Dear colleague,

The first calculation below, of the overlap between the BCS state of your tin film and its filled Fermi sea, is **wrong**: it takes a sum that is finite per unit volume for a finite total sum.

## Model and conventions

I represent the film by a model metal at zero temperature, a periodic box of 1000 nm × 1000 nm × 100 nm with volume $V$. Electron energies $\xi_k$ are measured from the Fermi level, and no level lies at $\xi=0$. The model has three assumed parameters:

- a pairing shell $|\xi|<\epsilon_c$ with $\epsilon_c$ = 20 meV;
- a real gap $\Delta$ = 0.5 meV inside the shell, and zero outside;
- a density of states $N(0)$ = 10 eV⁻¹ nm⁻³, per spin and per volume, constant across the shell.

Every number that follows belongs to this model and is not a property of tin. I replace sums over levels by integrals, on the premise that the mean level spacing $\delta=1/[N(0)V]$, here 1.00 × 10⁻⁹ eV, is much smaller than $\Delta$. Weak coupling means the limit $\Delta/\epsilon_c\to0$.

With $E_k=\sqrt{\xi_k^2+\Delta^2}$ and $f_k=\tfrac12(1-\xi_k/E_k)$, the BCS state is

$$|\mathrm{BCS}\rangle=\prod_k\left(\sqrt{1-f_k}+\sqrt{f_k}\,c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}\right)|\text{empty}\rangle ,$$

where each $k$ labels one pair of modes. I take the filled Fermi sea $|F\rangle$ as the vacuum. Its annihilators are $a_k=c_{k\uparrow}$, $b_k=c_{-k\downarrow}$ for $\xi_k>0$, and $a_k=c^\dagger_{-k\downarrow}$, $b_k=c^\dagger_{k\uparrow}$ for $\xi_k<0$. Its Fock space has a basis of states with finitely many such electrons and holes. In these operators

$$|\mathrm{BCS}\rangle=\prod_k\left(u_k+v_k\,a_k^\dagger b_k^\dagger\right)|F\rangle,\qquad v_k^2=1-u_k^2=\frac12\left(1-\frac{|\xi_k|}{E_k}\right),\tag{1}$$

with $u_k,v_k\ge0$. Thus $v_k$ measures the departure from the Fermi sea on both sides of the Fermi level, and it vanishes outside the shell. The state (1) is annihilated by

$$\alpha_k=u_ka_k-v_kb_k^\dagger,\qquad \beta_k=u_kb_k+v_ka_k^\dagger .\tag{2}$$

This Bogoliubov map is called *implementable* if a unitary $U$ on the Fock space gives $Ua_kU^\dagger=\alpha_k$ and $Ub_kU^\dagger=\beta_k$. The two quantities we need are

$$S=\sum_k v_k^2,\qquad P=|\langle F|\mathrm{BCS}\rangle|^2=\prod_k u_k^2 .$$

## The wrong attempt

**W1.** By the Shale–Stinespring criterion, the map is implementable if and only if $S$ is finite.

**W2.** The levels are dense, so replace $\sum_k$ by $N(0)\int d\xi$.

**W3.** At weak coupling $\int v^2\,d\xi=\Delta$, so $S=N(0)\Delta$. This is finite whatever the size of the film, so even an infinite film has its BCS state in the Fock space of the Fermi sea. (Wrong.)

**W4.** Likewise $\int\ln u^2\,d\xi=-(\pi-2)\Delta$, so $P=\exp[-(\pi-2)N(0)\Delta]$. With lengths in nanometres, $N(0)\Delta$ is 0.00500 and $P$ = 0.994. The BCS state is nearly the Fermi sea. (Wrong.)

## The symptom

Repeat W4 with lengths in micrometres. The same film now has $\ln P$ = −5.71 × 10⁶ instead of −0.00571. A probability cannot depend on your choice of length unit: the supposed exponent is an inverse volume.

A second check needs no units. Two separate, identical films are in a product state, so their joint squared overlap is $P^2$. The formula in W4 contains no size and returns $P$ for the two films together. For $0<P<1$ these answers contradict each other.

## The faulty line

The fault is in W2. Since $N(0)$ counts levels per volume, the correct replacement for a function $g$ of the energy is

$$\sum_k g(\xi_k)\;\longrightarrow\;N(0)\,V\int g(\xi)\,d\xi .\tag{3}$$

The finite quantity found in W3 is therefore $S/V$. The criterion in W1 is correct, and its proof shows that it concerns $S$ itself.

## The mended derivation

**The criterion.** Take countably many pairs $j=1,2,\dots$ with any $u_j,v_j\ge0$ obeying $u_j^2+v_j^2=1$. Let $\Psi_M$ be the product (1) restricted to the first $M$ pairs. For $M'>M$, the inequality $u_j\ge1-v_j^2$ gives

$$\langle\Psi_M|\Psi_{M'}\rangle=\prod_{M<j\le M'}u_j\;\ge\;1-\sum_{j>M}v_j^2 .$$

If $S$ is finite, the right side tends to 1. The unit vectors $\Psi_M$ then converge in norm to a vector $\Psi$ that is annihilated by all $\alpha_j,\beta_j$ and has

$$\langle F|\Psi\rangle=\prod_j u_j .$$

Replacing $a^\dagger,b^\dagger,|F\rangle$ by $\alpha^\dagger,\beta^\dagger,\Psi$ in each basis state defines an isometry $U$. Its range is invariant under the new operators and their adjoints, and hence, on inverting (2), under the old ones. The Fock representation is irreducible, so the range is the whole space and $U$ is unitary.

Conversely, suppose $U$ exists. Then $\Psi=U|F\rangle$ is a unit vector annihilated by all $\alpha_j,\beta_j$. In the four-dimensional space of pair $j$ this condition selects one direction, that of the factor in (1). So $\Psi$ is the product of the first $M$ such factors and a unit vector for the remaining pairs. A basis state $\Phi$ whose excitations lie in the first $J$ pairs then obeys, for each $M>J$,

$$|\langle\Phi|\Psi\rangle|\le\prod_{J<j\le M}u_j\le\exp\Big(-\frac12\sum_{J<j\le M}v_j^2\Big).$$

If $S$ diverged, letting $M\to\infty$ would make $\Psi$ orthogonal to every basis state, which is impossible for a unit vector. The map is therefore implementable if and only if the total sum $S$ is finite.

**The sums.** Put $y=(E-|\xi|)/\Delta$. Then

$$|\xi|=\frac{\Delta}{2}\left(\frac1y-y\right),\qquad v^2=\frac{y^2}{1+y^2},\qquad u^2=\frac1{1+y^2},$$

and $d|\xi|=-\tfrac12\Delta\,(1+y^{-2})\,dy$. The variable runs from 1 at the Fermi level to $y_c=(\sqrt{\epsilon_c^2+\Delta^2}-\epsilon_c)/\Delta$ at the edge of the shell. The two signs of $\xi$ contribute equally, so (3) gives

$$S=N(0)V\Delta\int_{y_c}^1dy=N(0)V\Delta\,(1-y_c),$$

$$-\ln P=N(0)V\Delta\int_{y_c}^1(1+y^{-2})\ln(1+y^2)\,dy=N(0)V\Delta\,[G(1)-G(y_c)].\tag{4}$$

Integration by parts supplies the antiderivative

$$G(y)=\left(y-\frac1y\right)\ln(1+y^2)-2y+4\arctan y ,$$

with $G(1)=\pi-2$ and $G(y)\to0$ as $y\to0$. At weak coupling $y_c\to0$, and

$$\boxed{S=N(0)V\Delta=\frac{\Delta}{\delta},\qquad P=\exp[-(\pi-2)\,N(0)V\Delta].}\tag{5}$$

The exponent is now a pure number, and doubling the volume squares $P$. Both symptoms are gone.

The plot below shows $-\ln P$ at weak coupling against the volume, at fixed $N(0)$ = 10 eV⁻¹ nm⁻³ and $\Delta$ = 0.5 meV. The mended result (5) grows in proportion to $V$, whereas W4 gives a different horizontal line for each length unit, which meets the mended line only where $V$ is one cubic nanometre or one cubic micrometre, respectively. The first of these crossings is merely formal, since (5) requires $\delta\ll\Delta$, that is, a volume much larger than 200 nm³.

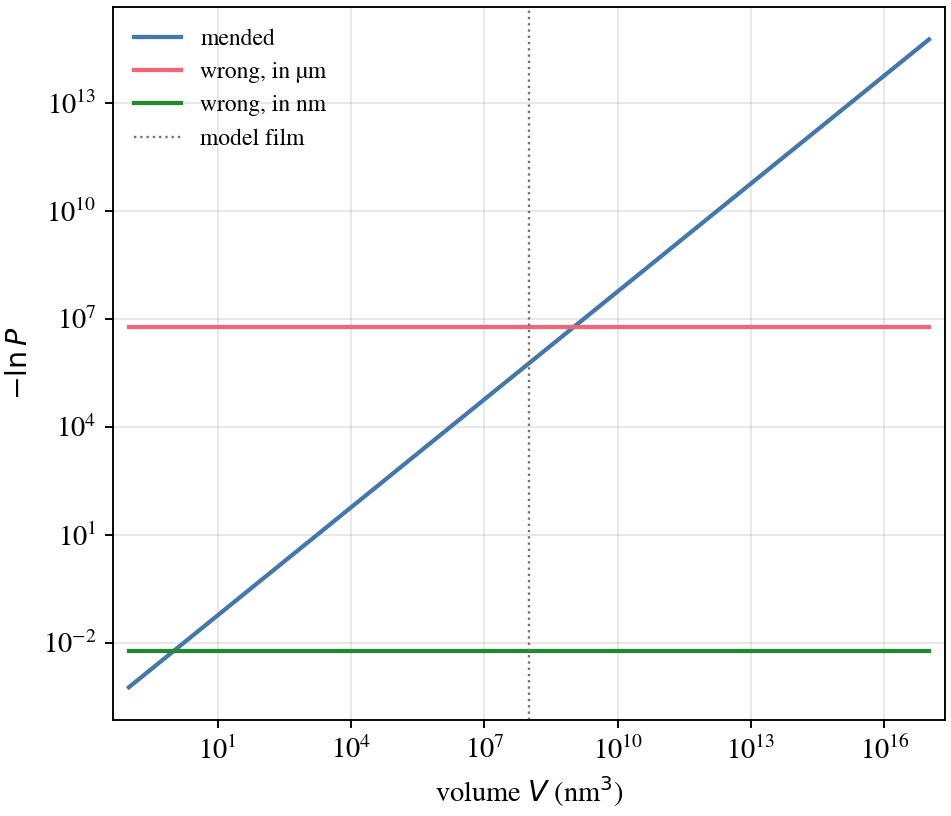

## The size of the error

The model film has $V$ = 1.00 × 10⁸ nm³. At weak coupling the two calculations compare as follows.

| Quantity | Wrong attempt, lengths in nm | Mended, from (5) |
|---|---|---|
| $S$ | 0.00500 | 5.00 × 10⁵ |
| $\ln P$ | −0.00571 | −5.71 × 10⁵ |
| $\log_{10}P$ | −0.00248 | −2.48 × 10⁵ |

The wrong attempt silently set $V$ equal to one cubic nanometre. Its exponent is too small in magnitude by a factor of 1.00 × 10⁸, and its $P$ is too large by 2.48 × 10⁵ orders of magnitude. Keeping the finite shell in (4), with $y_c$ = 0.0125, gives $\ln P$ = −5.65 × 10⁵, which differs from the weak-coupling value by 1.1 per cent.

For this finite film $S$ is finite, so the map is implementable and $P$ is nonzero. The claim of W3 about an infinite film, however, is false. In (1) each pair is excited independently with probability $v_k^2$, so the number $m$ of excited pairs has mean $S$, and

$$\langle2^{-m}\rangle=\prod_k\left(1-\tfrac12v_k^2\right)\le e^{-S/2}.$$

By Markov's inequality, the probability of finding at most $n$ excited pairs is at most $2^ne^{-S/2}$. As you enlarge the film at fixed $N(0)$ and $\Delta>0$, this tends to zero for each fixed $n$: the BCS state becomes orthogonal to the Fermi sea and to every state with a bounded number of excitations above it. An infinite row of separate copies of the model film has the same finite $S/V$ as one copy, but its total $S$ is infinite, and no unitary on the Fock space of its Fermi sea implements (2).